Isolated Ga atoms and Ga pairs after one inhibited dopant cycle in ZnO

Problem

A Ga-doped ZnO film is grown by atomic layer deposition in supercycles, each made of a run of ZnO cycles and one dopant cycle. In the dopant cycle an inhibitor is dosed ahead of the Ga precursor and blocks part of the surface, so that a cation site of the growing plane receives a Ga atom with probability p = 0.02. The following premises define the model.

1. The dopant cycle acts on one flat plane of equivalent cation sites, each of which holds one cation.

2. The inhibitor blocks each site with probability θ, independently of all other sites. A blocked site takes no Ga. An open site takes a Ga atom with probability p₀, again independently of all other sites. The value p₀ = 0.2 is an assumed parameter of the model; it is the occupation that the cycle would give without inhibitor.

3. The inhibitor is then removed, the remaining sites are filled with Zn, and no cation changes its site afterwards.

4. Successive doped planes are separated by at least one cation plane without Ga.

Two Ga atoms on nearest-neighbour sites of the plane are said to form a contact. A cluster is a set of Ga atoms that are joined to one another by chains of contacts and have no contact with any Ga atom outside the set. Clusters of one, two and three atoms are called isolated atoms, pairs and triples.

Two lattices are considered: a square model lattice, and the triangular lattice of cation sites in a basal plane of wurtzite ZnO. For ZnO use the compiled room-temperature lattice constants a = 3.25 Å and c = 5.207 Å (arXiv:1206.3780), and assume that doping leaves them unchanged.

(a) Derive the fractions of Ga atoms that are isolated and that belong to pairs, and evaluate them on the square lattice.

(b) Evaluate the same fractions in the basal plane, together with the numbers of Ga atoms, isolated atoms and pairs per unit area.

(c) Find the fraction of Ga atoms in triples on both lattices and use it to check the pair formula. Compare the pair fraction with the fraction of atoms that have a single Ga neighbour.

(d) Find the largest p for which a fraction of at least F = 0.9 of the Ga atoms is isolated. Find also the p that maximises the number of isolated atoms per unit area of the basal plane.

(e) One basal cation plane in every m = 4 is doped. Find the volume concentration of isolated Ga, and compare it with that of a film of the same mean composition grown without inhibitor.

(f) Replace the independent blocking of premise 2 by a pattern with the same θ in which the open sites form straight stripes, each of an assumed width of w = 10 atomic rows. Find the isolated fraction in the basal plane.

Solution

(a) Cluster counting and the square lattice

A site receives Ga if it is open and then reacts, so that

p = (1 − θ)p₀.   (1)

The blocked fraction of the model is therefore θ = 1 − p/p₀ = 0.90. The outcome at a site is decided by random events that belong to that site and to no other, so the occupations of different sites are independent. With q = 1 − p = 0.98, the probability that s specified sites hold Ga while t other specified sites hold Zn is p^s q^t.

Take a plane of N sites with periodic boundaries, large enough that no cluster of three or fewer atoms, together with the sites around it, reaches across the plane to meet itself. Let nₛ be the expected number of clusters of s atoms per site. These clusters contain s nₛN atoms on average, and the plane contains pN Ga atoms on average. We define the fraction of Ga atoms in clusters of size s as the ratio of these two expectations:

fₛ = s nₛ/p.   (2)

Since all sites are equivalent, s nₛ is the probability that a chosen site holds a Ga atom belonging to a cluster of size s. Hence fₛ is also the conditional probability that a site known to hold Ga belongs to such a cluster. Every Ga atom belongs to one cluster, so the fₛ sum to 1.

To find nₛ, classify the connected sets of s sites by shape. Sets related by a translation have the same shape; sets that differ in orientation count as different shapes. Each shape can then be placed on the plane in N ways. The perimeter of a shape is the set of sites that lie outside it and are nearest neighbours of at least one of its sites, and t denotes the number of these sites. A perimeter site that touches several sites of the shape is counted once, because it has to satisfy a single condition, namely to hold Zn.

A given placement is a cluster if its s sites hold Ga and its t perimeter sites hold Zn, which has probability p^s q^t. The expectation of a sum is the sum of the expectations whether or not the terms are independent, so overlapping placements need no correction. Adding over the N placements of every shape and dividing by N gives

nₛ = p^s Σ q^t,   fₛ = s p^(s−1) Σ q^t,   (3)

where the sums run over the shapes of size s, each with its own t.

Let every site have z nearest neighbours. For s = 1 there is one shape, and its perimeter consists of those z sites. The isolated fraction is

f₁ = (1 − p)^z.   (4)

For s = 2 the shape is a link between neighbouring sites. Each site has z links and each link has two ends, so there are z/2 links per site and hence z/2 shapes. Each atom of the pair has z − 1 neighbours besides its partner. If b sites are neighbours of both atoms, the sum 2(z − 1) counts these sites twice, and the perimeter has

t₂ = 2(z − 1) − b   (5)

sites. On both lattices of the problem all links are equivalent by symmetry, so b is the same for every shape. Equation (3) becomes

n₂ = (z/2) p² q^t₂,   f₂ = z p q^t₂.   (6)

In f₂ the factor z counts the possible positions of the partner of a given atom, p is the probability that the partner is present, and q^t₂ is the probability that the perimeter holds no Ga.

On the square lattice z = 4. Label the sites by integers (i, j) and put the pair on (0, 0) and (1, 0). The other neighbours of the first atom are (−1, 0), (0, 1) and (0, −1), and those of the second are (2, 0), (1, 1) and (1, −1). The two lists have no site in common, so b = 0 and t₂ = 6. Thus

f₁ = (1 − p)⁴,   f₂ = 4p(1 − p)⁶   (square lattice).   (7)

At p = 0.02 these give

f₁ = (0.98)⁴ = 0.9224,

f₂ = 4 × 0.02 × (0.98)⁶ = 0.0709.

On the square lattice 92.2 % of the Ga atoms are isolated and 7.09 % belong to pairs. The remaining 0.68 % belong to clusters of three or more atoms.

(b) The basal plane of ZnO

In the wurtzite structure the cation sites form triangular planes of lattice constant a, stacked along the c axis at intervals of c/2. The cation planes directly above and below a doped plane hold no Ga, by premise 4. Counting sites in those planes as neighbours would therefore change no cluster, and the problem remains two-dimensional.

Choose two basis vectors of length a at an angle of 60°. The site (i, j) lies at a squared distance a²(i² + ij + j²) from the origin. The nearest neighbours of the origin are the solutions of i² + ij + j² = 1, namely

(1, 0), (−1, 0), (0, 1), (−1, 1), (0, −1), (1, −1),

so that z = 6. Adding (1, 0) to each of these gives the neighbours of the site (1, 0):

(2, 0), (0, 0), (1, 1), (0, 1), (1, −1), (2, −1).

The sites (0, 1) and (1, −1) appear in both lists. Hence b = 2, and equation (5) gives t₂ = 10 − 2 = 8. Equations (4) and (6) become

f₁ = (1 − p)⁶,   f₂ = 6p(1 − p)⁸   (basal plane).   (8)

Numerically,

f₁ = (0.98)⁶ = 0.8858,

f₂ = 6 × 0.02 × (0.98)⁸ = 0.1021.

Relative to the square lattice, the isolated fraction is multiplied by q² = 0.960, because two more sites must hold Zn. The pair fraction is multiplied by (3/2)q² = 1.44, because there are six positions for the partner instead of four and two more sites in the perimeter.

The primitive cell of the plane is a rhombus that contains one cation site and has the area

A = (√3/2)a² = (√3/2) × (3.25 Å)² = 9.15 Å² = 9.15 × 10⁻¹⁶ cm².

The areal density of sites is σ = 1/A = 1.09 × 10¹⁵ cm⁻². The areal densities of Ga atoms, of isolated atoms and of pairs are then

N(Ga) = σp = 1.09 × 10¹⁵ cm⁻² × 0.02 = 2.19 × 10¹³ cm⁻²,

N₁ = σn₁ = N(Ga) f₁ = 1.94 × 10¹³ cm⁻²,

N₂ = σn₂ = N(Ga) f₂/2 = 1.12 × 10¹² cm⁻².

The factor 1/2 in the last line converts a number of paired atoms into a number of pairs. The ratio of pairs to isolated atoms is N₂/N₁ = 3pq² = 0.0576, or one pair for every 17.4 isolated atoms.

(c) Triples and a check of the pair formula

Every connected set of three sites contains a site that is a neighbour of the other two. The shapes can therefore be listed by choosing two of the z neighbours of a central site. Their perimeters follow from that of a pair. Adding a third atom removes the site of that atom from the perimeter, and adds those of its neighbours that belonged neither to the pair nor to its perimeter.

On the square lattice there are 6 ways to choose two of four neighbours. Two choices give a straight triple and four give a right-angled one. In a straight triple the third atom brings three new perimeter sites, so t = 6 − 1 + 3 = 8. In a right-angled triple one of its three outer neighbours, the fourth corner of the square, was already in the perimeter, so t = 6 − 1 + 2 = 7. Equation (3) gives

f₃ = 3p²(2q⁸ + 4q⁷)   (square lattice).   (9)

On the triangular lattice there are 15 ways to choose two of six neighbours: 3 with an angle of 180° between the two links, 6 with 120° and 6 with 60°. The choices with 180° and 120° give 9 open chains. In each of them the third atom touches the central atom and two sites of the old perimeter, and brings three new sites, so t = 8 − 1 + 3 = 10.

A choice with 60° gives a closed triangle. Any of its three corners can serve as the central site, so the 6 choices represent 2 shapes. The third atom of a triangle touches both atoms of the pair and two sites of the old perimeter, and brings two new sites, so t = 8 − 1 + 2 = 9. Hence

f₃ = 3p²(9q¹⁰ + 2q⁹)   (basal plane).   (10)

The fraction in clusters of four or more atoms is 1 − f₁ − f₂ − f₃. At p = 0.02 the Ga atoms are distributed as follows.

| Cluster size | Square lattice | Basal plane |
| 1 | 0.92237 | 0.88584 |
| 2 | 0.07087 | 0.10209 |
| 3 | 0.00621 | 0.01083 |
| 4 or more | 0.00056 | 0.00124 |

The check uses the normalisation of the fₛ. An atom in a cluster of four or more belongs to at least one connected set of four Ga atoms. A finite number of connected four-site sets contain a given site, and each is fully occupied with conditional probability p³. The fraction in such clusters is therefore bounded by a constant times p³, and 1 − f₁ − f₂ must agree with f₃ through order p².

Expanding equation (7) for the square lattice gives

1 − f₁ − f₂ = 1 − (1 − 4p + 6p²) − (4p − 24p²) + O(p³) = 18p² + O(p³),

and equation (9) starts with 3(2 + 4)p² = 18p². Expanding equation (8) for the basal plane gives

1 − f₁ − f₂ = 1 − (1 − 6p + 15p²) − (6p − 48p²) + O(p³) = 33p² + O(p³),

and equation (10) starts with 3(9 + 2)p² = 33p². The cancellation of the terms linear in p confirms the prefactor z in f₂. The coefficient of p² is z t₂ − z(z − 1)/2, so its agreement with the count of triples confirms the perimeters t₂ = 6 and t₂ = 8.

The number of Ga neighbours of a given Ga atom is binomially distributed, with z trials and probability p. The fraction of atoms with a single Ga neighbour is thus

P₁ = z p q^(z−1),   (11)

which is 0.0753 on the square lattice and 0.1085 in the basal plane. Such an atom belongs to a pair if its partner has no further Ga neighbour. Of the z − 1 other neighbours of the partner, b are already known to hold Zn, which leaves z − 1 − b sites to be tested. Therefore f₂/P₁ = q^(z−1−b). The exponent is 3 on both lattices, and the ratio is q³ = 0.941. The difference P₁ − f₂ counts the atoms that have one contact and belong to a cluster of three or more.

(d) Limits on the occupation

By equation (4) the isolated fraction decreases monotonically with p. The requirement f₁ ≥ F is therefore equivalent to

p ≤ 1 − F^(1/z).   (12)

For F = 0.9 the upper limit is 0.0260 on the square lattice and 0.0174 in the basal plane. The given occupation p = 0.02 meets the requirement on the square lattice and misses it in the basal plane. By equation (1), meeting it in the basal plane with the assumed p₀ requires a blocked fraction of at least θ = 0.913, in place of 0.900.

The number of isolated atoms per site is n₁ = p(1 − p)^z, the product of a rising and a falling factor. Its derivative is

dn₁/dp = (1 − p)^(z−1) [1 − (z + 1)p].   (13)

For 0 < p < 1 the derivative is positive below p* = 1/(z + 1) and negative above it, so p* gives the maximum. In the basal plane p* = 1/7, and

N₁(max) = σ(1/7)(6/7)⁶ = 1.09 × 10¹⁵ cm⁻² × 0.0567 = 6.19 × 10¹³ cm⁻².

This is 3.20 times the density found in part (b), and the model reaches it at θ = 1 − p*/p₀ = 0.286. At this maximum the isolated fraction is (6/7)⁶ = 0.397, which is below F. The largest number of isolated atoms in one plane and the required isolated fraction thus cannot be obtained with the same p.

Compared with the square lattice, the basal plane keeps a smaller fraction of its Ga atoms isolated at every occupation, as the plot of f₁ and f₂ from equations (7) and (8) shows for p up to p₀ = 0.2. In the basal plane f₁ falls below F = 0.9 at p = 0.0174, far below the occupation p* = 1/7 that gives the most isolated atoms per unit area. At small p nearly all atoms that are not isolated belong to pairs, while at large p the pair fraction passes through a maximum on both lattices as larger clusters take over.

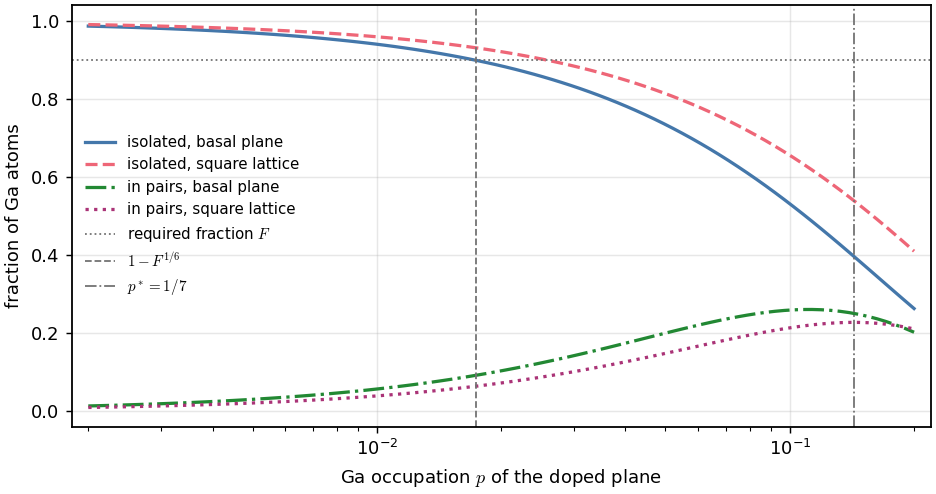

(e) Volume concentration at fixed composition

With one doped plane in every m cation planes, the period of the film along the c axis is

Λ = mc/2 = 4 × 5.207 Å/2 = 10.4 Å = 1.04 × 10⁻⁷ cm.

The mean fraction of cation sites that hold Ga is x = p/m = 0.50 %. Each period contains one doped plane, so the mean Ga concentration is

C = σp/Λ = (2.19 × 10¹³ cm⁻²)/(1.04 × 10⁻⁷ cm) = 2.10 × 10²⁰ cm⁻³.   (14)

By premise 4 no cluster extends from one doped plane to another, and the fractions of part (b) apply to the whole film. The concentration of isolated atoms is Cf₁ = 1.86 × 10²⁰ cm⁻³, and the concentration of pairs is Cf₂/2 = 1.07 × 10¹⁹ cm⁻³.

Without inhibitor, θ = 0 and a doped plane has the occupation p₀. The same x then requires one doped plane in every m₀ = mp₀/p = 40, a period of 104 Å. Equation (8) was derived without an expansion in p, so it applies at p₀ and gives

f₁ = (1 − p₀)⁶ = 0.262,   f₂ = 6p₀(1 − p₀)⁸ = 0.201.

The remaining fraction, 0.537, belongs to clusters of three or more. The concentration C is the same as before, but that of isolated atoms is now 5.50 × 10¹⁹ cm⁻³. At equal mean composition the inhibitor of the model therefore raises the concentration of isolated Ga by the factor

[(1 − p)/(1 − p₀)]⁶ = 3.38.

(f) Blocking in stripes

Let the blocked sites be arranged in any pattern, while open sites still take Ga independently with probability p₀. A Ga atom with k open neighbours is isolated with probability (1 − p₀)^k, since its blocked neighbours hold Zn with certainty. Every open site has the same chance of holding Ga, so an average over Ga atoms equals an average over open sites, and

f₁ = ⟨(1 − p₀)^k⟩,   (15)

where the brackets denote the average over open sites.

For independent blocking, k is binomially distributed with six trials and probability 1 − θ. The binomial theorem and equation (1) then give

f₁ = [θ + (1 − θ)(1 − p₀)]⁶ = (1 − p)⁶,

in agreement with equation (8).

For the stripes, take the rows to be the lines of constant j in the basal plane. One open stripe of w rows in every w/(1 − θ) = 100 rows gives the same blocked fraction, and hence the same mean occupation p = 0.02. The list of neighbours in part (b) shows that a site has two neighbours in its own row and two in each adjacent row. For w ≥ 2, the sites in the w − 2 inner rows of a stripe have k = 6, and those in the two edge rows have k = 4. Equation (15) becomes

f₁ = [(w − 2)(1 − p₀)⁶ + 2(1 − p₀)⁴]/w.   (16)

For w = 10 this gives f₁ = 0.292, against 0.886 for independent blocking with the same number of Ga atoms per unit area. As w → ∞ at fixed θ, equation (16) tends to (1 − p₀)⁶ = 0.262, the value without inhibitor. The mean occupation by itself therefore does not fix the isolated fraction. The results for the basal plane at p = 0.02, with 88.6 % of the Ga atoms isolated and 10.2 % in pairs, rest on the independent occupation of sites stated in premise 2, together with premises 1, 3 and 4.